ELASTIC ENERGY EXCHANGE BETWEEN ELECTRONS AND WARM HELIUM DILUENT

Question

Electrons in a process plasma collide elastically with helium, the diluent of the feed gas. How does the mean power passed from one electron to the helium respond when one condition is changed: gas temperature, electron temperature, or isotope of the diluent? Give the sign and the size.

Premises and symbols

- m, v: mass and velocity of an electron. M, V: mass and velocity of a helium atom.
- Both velocity distributions are Maxwellian without drift, at Te and Tg. The velocities of collision partners are uncorrelated.
- g = v − V is the relative velocity, g its magnitude, χ the scattering angle in the centre-of-mass frame. The cross section depends on g and χ, not on azimuth.
- νm = n g σm, with σm = ∫(1 − cos χ) dσ and n the helium density. The model takes Km = g σm as independent of g, so νm = n Km is constant.
- P is the mean power lost by one electron to helium. P > 0: electrons lose energy. Exchange with other gas components is not part of P.

Result to be used

P = 3 (m/M) νm k(Te − Tg), for m ≪ M.

Derivation

1. Let G = (mv + MV)/(m + M) and μ = mM/(m + M). The collision keeps G and turns g into g′ with |g′| = |g|. Since v = G + (M/(m + M)) g, the electron loses

   ½m(v² − v′²) = μ G·(g − g′).

2. The azimuthal average of g′ is g cos χ. The mean loss at given χ is μ(1 − cos χ) G·g.

3. Summing over collisions per unit time turns (1 − cos χ) into νm. As νm is constant, it leaves the velocity average:

   P = μ νm ⟨G·g⟩.

4. Expand:

   G·g = [mv² − MV² + (M − m) v·V]/(m + M).

   The averages are ⟨mv²⟩ = 3kTe, ⟨MV²⟩ = 3kTg, ⟨v·V⟩ = 0. Hence

   P = 3 [mM/(m + M)²] νm k(Te − Tg).

5. For m ≪ M the bracket becomes m/M. For helium this replacement raises P by the fraction (1 + m/M)² − 1 = 2.74 × 10⁻⁴.

Baseline

- kTe = 1 eV, that is Te = 1.16 × 10⁴ K; Tg = 400 K.
- Helium partial pressure p = 100 Pa; M = 4.0026 amu.
- Assumed rate coefficient Km = 5 × 10⁻⁸ cm³/s. The powers below are therefore those of the model.

The ideal gas law n = p/(kTg) gives n = 1.81 × 10¹⁶ cm⁻³ and νm = 9.05 × 10⁸ s⁻¹. Then P = 3.59 × 10⁵ eV/s.

Each change below starts from this baseline. Primes mark new values.

Change 1: hotter gas at fixed density

Tg rises from 400 K to 800 K in a closed volume; n and Te stay fixed.

Reasoning. νm is unchanged. Faster atoms return more energy to the electrons, through the term −3kTg. P falls. The scale for the change is Te − Tg, not Tg, so doubling Tg does not halve P.

Calculation.
P′/P − 1 = −(Tg′ − Tg)/(Te − Tg).
P falls by 3.57 %, to 3.47 × 10⁵ eV/s.

Change 2: hotter gas at fixed pressure

The same rise of Tg, now with the helium partial pressure and Te fixed.

Reasoning. Two effects act in the same direction. The gas thins as 1/Tg, which halves νm. The temperature difference shrinks as in change 1. P must fall to less than half.

Calculation.
P′/P = (Tg/Tg′)(Te − Tg′)/(Te − Tg) = 0.482.
P′ = 1.73 × 10⁵ eV/s.
The thinning contributes the factor 0.500, the smaller difference the factor 0.964.

How much more does gas heating reduce P at fixed pressure than at fixed density? The plot shows P′/P against Tg′ for both cases, with kTe held at 1 eV and the baseline at Tg = 400 K. At fixed density the ratio declines only slightly, while at fixed pressure the thinning of the gas pulls it down steeply at first and then more gently.

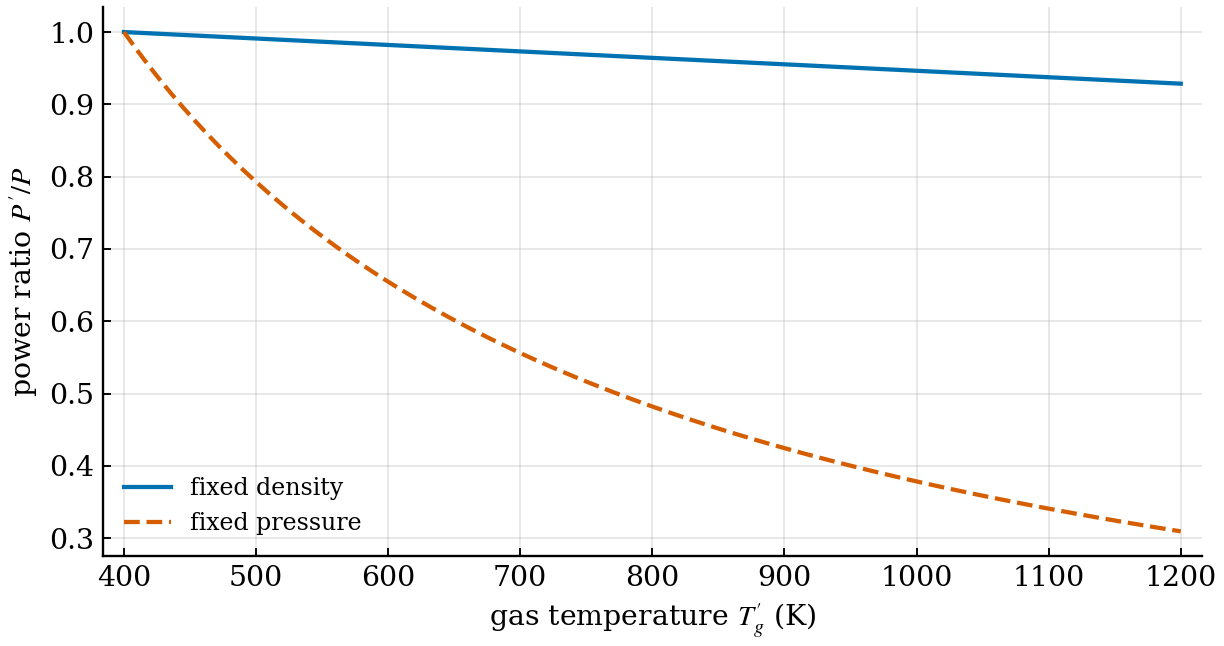

Change 3: hotter electrons

kTe rises from 1 eV to 2 eV; the gas is unchanged.

Reasoning. νm does not depend on g, so it stays the same for faster electrons in this model. The energy given to the gas doubles, while the energy returned by the gas stays the same. The net loss must more than double.

Calculation.
P′/P = (2Te − Tg)/(Te − Tg) = 2 + Tg/(Te − Tg) = 2.036.
P′ = 7.32 × 10⁵ eV/s.

Change 4: lighter isotope

The diluent is changed from mass 4.0026 amu to mass 3.0160 amu, at the same n, Te, Tg and assumed Km.

Reasoning. An atom at rest that receives momentum q takes up the energy q²/(2M). A lighter atom takes up more. The return from thermal motion carries the same factor 1/M in the result, so the whole of P scales as 1/M. P rises.

Calculation.
P′/P = M/M′ = 1.33.
P′ = 4.77 × 10⁵ eV/s.

Change 5: electrons colder than the gas

Te is lowered to 300 K; the gas stays at 400 K.

Reasoning. Te − Tg is now negative. On average the electrons gain energy from the atoms, and P changes sign. Its size follows from the temperature difference, which is now much smaller than at baseline.

Calculation.
P′/P = (Te′ − Tg)/(Te − Tg) = −0.00892.
Each electron gains 3210 eV/s on average.

Change 6: hotter gas at fixed heating power

Now Te is free to respond. Assume that each electron receives a prescribed mean power equal to the baseline P, and that elastic collisions with helium are its sole loss. In the steady state P′ = P. Tg again rises from 400 K to 800 K.

Reasoning, fixed density. νm is unchanged, so the same power needs the same difference Te − Tg. Te rises by as many kelvin as Tg.

Reasoning, fixed pressure. νm is halved, so the difference Te − Tg must double. Tg doubles as well. Their sum, Te, doubles.

Calculation, fixed density.
Te′ = Te + (Tg′ − Tg), so kTe′ = 1.034 eV, a rise of 3.45 %.

Calculation, fixed pressure.
νm ∝ 1/Tg, so P′ = P requires

(Te′ − Tg′)/Tg′ = (Te − Tg)/Tg, hence Te′/Te = Tg′/Tg.

kTe′ = 2 eV.

The same gas heating thus has two very different effects on Te. At fixed density it shifts Te by a constant amount; at fixed pressure it multiplies Te by Tg′/Tg.